\section{Kink current and regenerative breakdown in a polysilicon transistor}

\subsection{Device, symbols and premises}

An n-channel transistor has a polycrystalline silicon film as its body. Electrons enter from the source, cross the film and reach a high-field region in front of the drain. Impact ionisation there makes electron--hole pairs. The new electrons go to the drain, the new holes go back into the body.

\textbf{Sign convention.} All currents are positive magnitudes. $I_D$ flows into the drain terminal, $I_S$ out of the source terminal and $I_B$ out of the body contact, if there is one. The coordinate $x$ runs from $x=0$, the body side of the high-field region, to $x=\ell$, its drain side.

\textbf{Symbols.}
\begin{itemize}
\item $I_{ch}$: electron current that reaches $x=0$ when the body holds no excess holes.
\item $Q\ge 0$: excess hole charge in the body, counted from the state without ionisation.
\item $I_{inj}$: extra electron current that reaches $x=0$ because of $Q$.
\item $I_e=I_{ch}+I_{inj}$: total electron current at $x=0$.
\item $M\ge 1$: multiplication factor, the ratio of drain current to $I_e$.
\item $b\ge 0$: extra electrons reaching $x=0$ per generated hole entering the body, in the steady state.
\end{itemize}

The gain $b$ counts arrivals at $x=0$. If $b_s$ extra electrons leave the source per hole and a fraction $\theta$ of them arrives, then $b=\theta b_s$. Electrons that recombine on the way do not take part in multiplication.

\textbf{Premises.}
\begin{enumerate}
\item Channel electrons and extra electrons are multiplied by the same $M$.
\item $M$ is set by the voltage $V_h$ across the high-field region and does not depend on the current.
\item All holes made in the high-field region enter the body, and no holes enter that region from the drain.
\item The extra injection is proportional to the stored charge, $I_{inj}=Q/t_i$, with constant $t_i$. The time $t_i$ is a ratio of charge to current; the injection follows $Q$ without delay.
\item The net hole loss is proportional to the stored charge, $Q/\tau$, with constant $\tau$.
\item $I_{ch}$ is held fixed while $V_h$ is varied.
\end{enumerate}

\subsection{Steady-state balance}

By the definition of $M$,
\begin{equation}
I_D=M I_e .
\label{eq:mult}
\end{equation}
The electron current grows from $I_e$ to $MI_e$ across the high-field region. Each added electron has a hole as its partner, so the hole current entering the body is
\begin{equation}
I_h=(M-1)I_e .
\label{eq:holes}
\end{equation}
In the steady state the holes that enter equal the holes that are lost:
\begin{equation}
(M-1)I_e=\frac{Q}{\tau}.
\label{eq:steady}
\end{equation}
Premise 4 turns the stored charge into extra injection:
\begin{equation}
I_{inj}=\frac{Q}{t_i}=\frac{\tau}{t_i}\,(M-1)I_e .
\end{equation}
The factor in front of the hole current is the number of extra electrons per hole. Hence
\begin{equation}
b=\frac{\tau}{t_i},\qquad I_{inj}=b(M-1)I_e .
\label{eq:gain}
\end{equation}
Insert this in $I_e=I_{ch}+I_{inj}$:
\begin{equation}
I_e=I_{ch}+b(M-1)I_e
\quad\Longrightarrow\quad
\bigl[1-b(M-1)\bigr]I_e=I_{ch}.
\label{eq:loop}
\end{equation}
For $b(M-1)<1$ the bracket is positive and may be divided out. With \eqref{eq:mult},
\begin{equation}
\boxed{\,I_D=\frac{M\,I_{ch}}{1-b(M-1)}\,},\qquad b(M-1)<1 .
\label{eq:main}
\end{equation}

As $b(M-1)\to 1$ from below, the current grows without bound. For $b>0$ this happens at
\begin{equation}
M_c=1+\frac1b ,
\label{eq:Mc}
\end{equation}
which is finite. The divergence comes from the feedback loop and not from a divergence of $M$.

\subsection{The same result, round by round}

Let $r=b(M-1)$. The primary current $I_{ch}$ reaches the high-field region and sends a hole current $(M-1)I_{ch}$ into the body. These holes bring an extra electron current $rI_{ch}$ to $x=0$. That current makes holes in turn, which bring $r^2I_{ch}$, and so on. After $N$ returns the accumulated electron current is
\begin{equation}
I_e^{(N)}=I_{ch}\sum_{n=0}^{N}r^n
=I_{ch}\,\frac{1-r^{N+1}}{1-r}\qquad(r\ne 1).
\end{equation}
For $r<1$ the power $r^{N+1}$ tends to zero, and $MI_e^{(N)}$ tends to \eqref{eq:main}. For $r=1$ every round repeats the primary current, so $I_e^{(N)}=(N+1)I_{ch}$. For $r>1$ every round exceeds the one before. In the last two cases the sum has no finite limit. The quantity $r$ is therefore the loop gain, and $r=1$ is the threshold of regeneration.

\subsection{Time behaviour: why the threshold is a breakdown}

Equation \eqref{eq:loop} alone gives a negative current for $b(M-1)>1$. The charge balance in time shows what takes its place. Gain minus loss of holes is
\begin{equation}
\frac{dQ}{dt}=(M-1)\left(I_{ch}+\frac{Q}{t_i}\right)-\frac{Q}{\tau}.
\end{equation}
With $1/t_i=b/\tau$ the terms in $Q$ combine:
\begin{equation}
\frac{dQ}{dt}=(M-1)I_{ch}-\frac{1-b(M-1)}{\tau}\,Q .
\label{eq:dyn}
\end{equation}
Start with $Q(0)=0$ and switch on a constant $M>1$. For $b(M-1)\ne1$ the solution is
\begin{equation}
Q(t)=\frac{(M-1)I_{ch}\tau}{1-b(M-1)}
\left[1-\exp\!\left(-\frac{1-b(M-1)}{\tau}\,t\right)\right].
\label{eq:Qt}
\end{equation}
Three cases follow.
\begin{itemize}
\item $b(M-1)<1$: the exponential decays. $Q$ settles at $(M-1)I_{ch}\tau/[1-b(M-1)]$, and $I_e=I_{ch}+Q/t_i$ returns to the value in \eqref{eq:loop}.
\item $b(M-1)=1$: the second term of \eqref{eq:dyn} vanishes and $Q=(M-1)I_{ch}t$ grows linearly.
\item $b(M-1)>1$: the prefactor and the bracket in \eqref{eq:Qt} are both negative. $Q$ is positive and grows exponentially.
\end{itemize}
Below threshold the settling time is
\begin{equation}
\tau_{set}=\frac{\tau}{1-b(M-1)},
\end{equation}
which diverges together with the current. At and above threshold the premises allow no steady state with $Q\ge0$. This is regenerative breakdown.

\subsection{What sets the gain in a polysilicon body}

\textbf{Grain boundaries.} Take columnar grains of width $d$ with two boundary faces each. Let the excess hole density $p$ be uniform in a grain, and let each face remove holes at the rate $sp$ per unit area, where $s$ is the recombination velocity per face. A grain with face area $S$ holds $pSd$ excess holes and loses $2spS$ per unit time. The loss rate per hole is
\begin{equation}
\frac{2spS}{pSd}=\frac{2s}{d}.
\end{equation}

\textbf{Floating body.} Let all other losses without a body contact, such as hole flow into the source, have the rate $1/\tau_s$ per hole. Independent loss rates add:
\begin{equation}
\frac1{\tau_f}=\frac{2s}{d}+\frac1{\tau_s},\qquad
b_f=\frac{\tau_f}{t_i}.
\label{eq:float}
\end{equation}
At fixed $t_i$ and $\tau_s$, smaller grains or more active boundaries lower $\tau_f$, and with it the floating-body gain.

\textbf{Body contact.} A contact that removes holes at the rate $1/\tau_c$ per hole adds a third path:
\begin{equation}
\frac1\tau=\frac1{\tau_f}+\frac1{\tau_c},\qquad
b=\frac{\tau}{t_i}=\frac{b_f}{1+\tau_f/\tau_c}.
\label{eq:contact}
\end{equation}
For $\tau_c\to\infty$ the floating body returns. For $\tau_c\to0$ the gain tends to zero.

\textbf{Condition on the contact.} A steady state needs $b(M-1)<1$, that is $1/\tau>(M-1)/t_i$. With \eqref{eq:contact},
\begin{equation}
\frac1{\tau_c}>\frac{M-1}{t_i}-\frac1{\tau_f}.
\label{eq:design}
\end{equation}
If the right-hand side is negative, the floating body is itself below threshold. If it is positive, its reciprocal is the upper bound on $\tau_c$.

\subsection{Terminal currents}

The loss paths share the hole current in proportion to their rates. The contact carries
\begin{equation}
I_B=\frac{\tau}{\tau_c}\,(M-1)I_e .
\label{eq:IB}
\end{equation}
The remaining fraction $\tau/\tau_f$ flows into the source as holes or recombines with electrons that the source supplies. Both processes count as current at the source terminal:
\begin{equation}
I_S=I_e+\frac{\tau}{\tau_f}\,(M-1)I_e .
\label{eq:IS}
\end{equation}
Since $\tau/\tau_c+\tau/\tau_f=1$, the sum is
\begin{equation}
I_S+I_B=I_e+(M-1)I_e=MI_e=I_D ,
\end{equation}
as charge conservation demands. In the floating body $I_B=0$ and $I_S=I_D$.

\subsection{The kink}

Multiplication without feedback would give $MI_{ch}$. The kink current is defined here as the excess over this value:
\begin{equation}
I_K=I_D-MI_{ch}
=MI_{ch}\,\frac{b(M-1)}{1-b(M-1)} .
\label{eq:kink}
\end{equation}
It vanishes at $M=1$ and at $b=0$.

The rise of the drain current with $M$ follows from the quotient rule. The numerator of the derivative is
\begin{equation}
\bigl[1-b(M-1)\bigr]+bM=1+b ,
\end{equation}
so that
\begin{equation}
\frac{dI_D}{dM}=I_{ch}\,\frac{1+b}{[1-b(M-1)]^2}.
\label{eq:slope}
\end{equation}
At the onset, $M=1$, the slope is $(1+b)I_{ch}$. Each ionisation event then adds one electron of its own to the drain current, plus $b$ electrons called in by its hole. A second derivative gives
\begin{equation}
\frac{d^2I_D}{dM^2}=I_{ch}\,\frac{2b(1+b)}{[1-b(M-1)]^3}.
\end{equation}
It is positive for $b>0$ below threshold: the curve bends upward. For $b=0$ it vanishes, and $I_D$ is a straight line in $M$.

\subsection{Multiplication from the ionisation integral}

The results so far hold for any $M$ that obeys the premises. To reach a voltage, take a model in which electrons and holes have the same ionisation coefficient $\alpha(x)$, the number of pairs made per carrier and unit path.

Electrons move toward $+x$ and holes toward $-x$. Both currents grow along their own direction of motion:
\begin{equation}
\frac{dI_n}{dx}=\alpha\,(I_n+I_p),\qquad
\frac{dI_p}{dx}=-\alpha\,(I_n+I_p).
\label{eq:ion}
\end{equation}
The sum $I_n+I_p$ is constant and equals $I_D$. The first equation integrates to
\begin{equation}
I_n(\ell)-I_n(0)=\Lambda I_D,\qquad
\Lambda=\int_0^\ell\alpha\,dx .
\end{equation}
No holes enter from the drain, so $I_p(\ell)=0$ and $I_n(\ell)=I_D$. With $I_n(0)=I_e$,
\begin{equation}
I_e=(1-\Lambda)I_D
\quad\Longrightarrow\quad
M=\frac1{1-\Lambda},\qquad 0\le\Lambda<1 .
\label{eq:MLambda}
\end{equation}

Then $M-1=\Lambda/(1-\Lambda)$. Insert both in \eqref{eq:main} and multiply numerator and denominator by $1-\Lambda$:
\begin{equation}
I_D=\frac{I_{ch}}{1-\Lambda-b\Lambda}
=\frac{I_{ch}}{1-(1+b)\Lambda}.
\label{eq:compact}
\end{equation}
The feedback acts as if the ionisation integral were enlarged by the factor $1+b$. Regenerative breakdown occurs at
\begin{equation}
\Lambda_c=\frac1{1+b}.
\label{eq:Lc}
\end{equation}
For $b>0$ this lies below $\Lambda=1$, the point at which $M$ itself diverges.

\subsection{Breakdown voltage}

Let the field in the high-field region be uniform, $E=V_h/\ell$, and let $\alpha=A\exp(-B/E)$ with constants $A$ and $B$. Then
\begin{equation}
\Lambda(V_h)=A\ell\,\exp\!\left(-\frac{B\ell}{V_h}\right).
\label{eq:LV}
\end{equation}
Set $(1+b)\Lambda=1$ and take the logarithm. For $A\ell(1+b)>1$,
\begin{equation}
V_c=\frac{B\ell}{\ln[A\ell(1+b)]}.
\label{eq:Vc}
\end{equation}
A larger gain makes the logarithm larger and the breakdown voltage smaller.

The approach to breakdown follows from the derivative of \eqref{eq:LV}, $d\Lambda/dV_h=\Lambda B\ell/V_h^2$. At $V_h=V_c$ one has $(1+b)\Lambda=1$, so to first order in $V_c-V_h$
\begin{equation}
1-(1+b)\Lambda\simeq\frac{B\ell}{V_c^2}\,(V_c-V_h),
\qquad
I_D\simeq\frac{V_c^2}{B\ell}\,\frac{I_{ch}}{V_c-V_h}.
\end{equation}
The current has a simple pole at the breakdown voltage.

\subsection{Gain close to zero}

For fixed finite $M$, the expansion of \eqref{eq:main} in $b$ begins
\begin{equation}
I_D=MI_{ch}\left[1+b(M-1)+O(b^2)\right].
\end{equation}
The limit $b\to0$ leaves $I_D=MI_{ch}$. Multiplication remains, while the kink current vanishes in proportion to $b$.

The threshold $M_c=1+1/b$ moves to infinity in the same limit, and $\Lambda_c$ tends to 1. For $A\ell>1$ the breakdown voltage tends to the avalanche value
\begin{equation}
V_0=\frac{B\ell}{\ln(A\ell)} .
\end{equation}
The first correction follows from the derivative of \eqref{eq:Vc} at $b=0$, which is $-B\ell/[\ln(A\ell)]^2$:
\begin{equation}
V_c=V_0\left[1-\frac{b}{\ln(A\ell)}+O(b^2)\right].
\end{equation}
A good body contact thus removes the feedback and leaves the multiplication.

\subsection{Numerical illustration: a body-contacted device}

The device is a model transistor. Its channel current is 500 nA, and the voltage across the high-field region is 8 V. The following parameters are assumed:
\begin{itemize}
\item high-field region: $\ell=$ 200 nm, $A=$ 0.1 nm$^{-1}$, $B=$ 0.15 V/nm;
\item grains: $d=$ 1000 nm, $s=$ 2500 cm/s;
\item hole loss and injection: $\tau_s=$ 20 ns, $\tau_c=$ 20 ps, $t_i=$ 1 ns.
\end{itemize}

\textbf{Gain.} Equation \eqref{eq:float} gives $\tau_f=$ 10 ns and a floating-body gain $b_f=$ 10. With the contact, \eqref{eq:contact} gives $\tau=$ 20.0 ps and $b=$ 0.0200.

\textbf{Multiplication.} Equation \eqref{eq:LV} gives $\Lambda=$ 0.470, hence $M=$ 1.89. The loop gain is $b(M-1)=$ 0.0177, which is below 1, so a steady state exists.

\textbf{Currents.} Without feedback the drain current would be $MI_{ch}=$ 944 nA. Equation \eqref{eq:main} gives
\begin{equation}
I_D=961\ \mathrm{nA}.
\end{equation}
The kink current is the difference, $I_K=$ 17.0 nA. The body contact carries $I_B=$ 451 nA and the source $I_S=$ 510 nA.

\textbf{Distance from breakdown.} Regeneration would need $M_c=$ 51.1. It sets in at $V_c=$ 9.949 V, compared with the avalanche value $V_0=$ 10.01 V.

\textbf{Contact removed.} At the same $V_h$ the loop gain would be $b_f(M-1)=$ 8.88, above threshold. The floating body of this model breaks down at 5.56 V. By \eqref{eq:design}, a steady state at 8 V requires $\tau_c$ below 1.27 ns, which the assumed contact satisfies.

The condition \eqref{eq:design} on the contact can be read from the breakdown voltage \eqref{eq:Vc}, plotted against $\tau_c$ with $\tau_f=$ 10 ns, $t_i=$ 1 ns and the assumed high-field parameters held fixed. As hole removal slows, $V_c$ falls from near the avalanche value of 10.0 V to the floating-body value of 5.56 V. It crosses the applied 8 V at the upper bound on $\tau_c$, and a steady state at this voltage exists only to the left of the crossing.

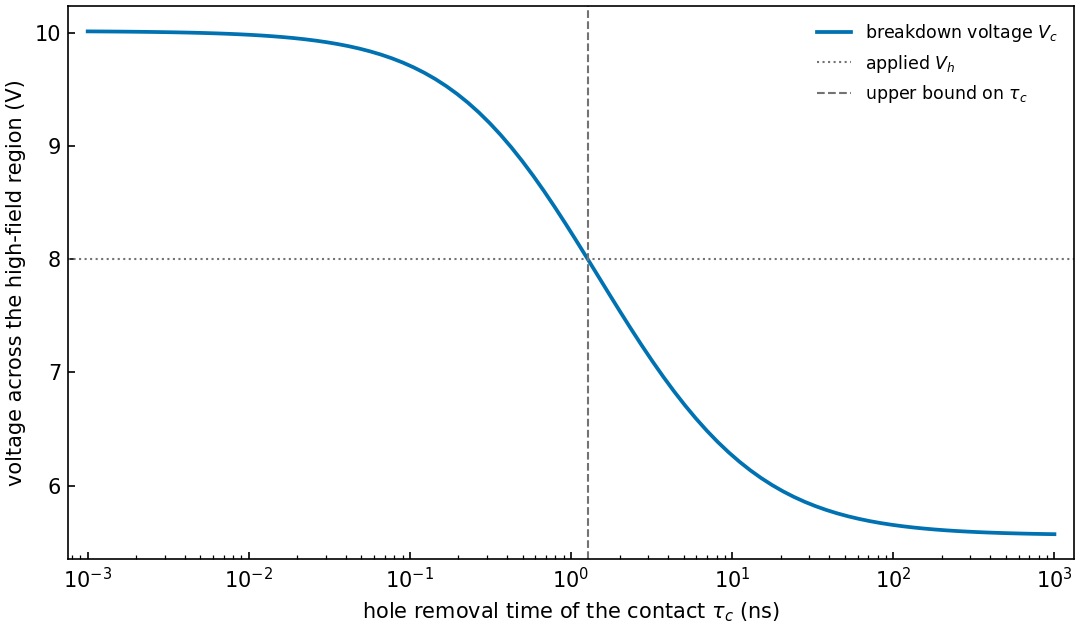

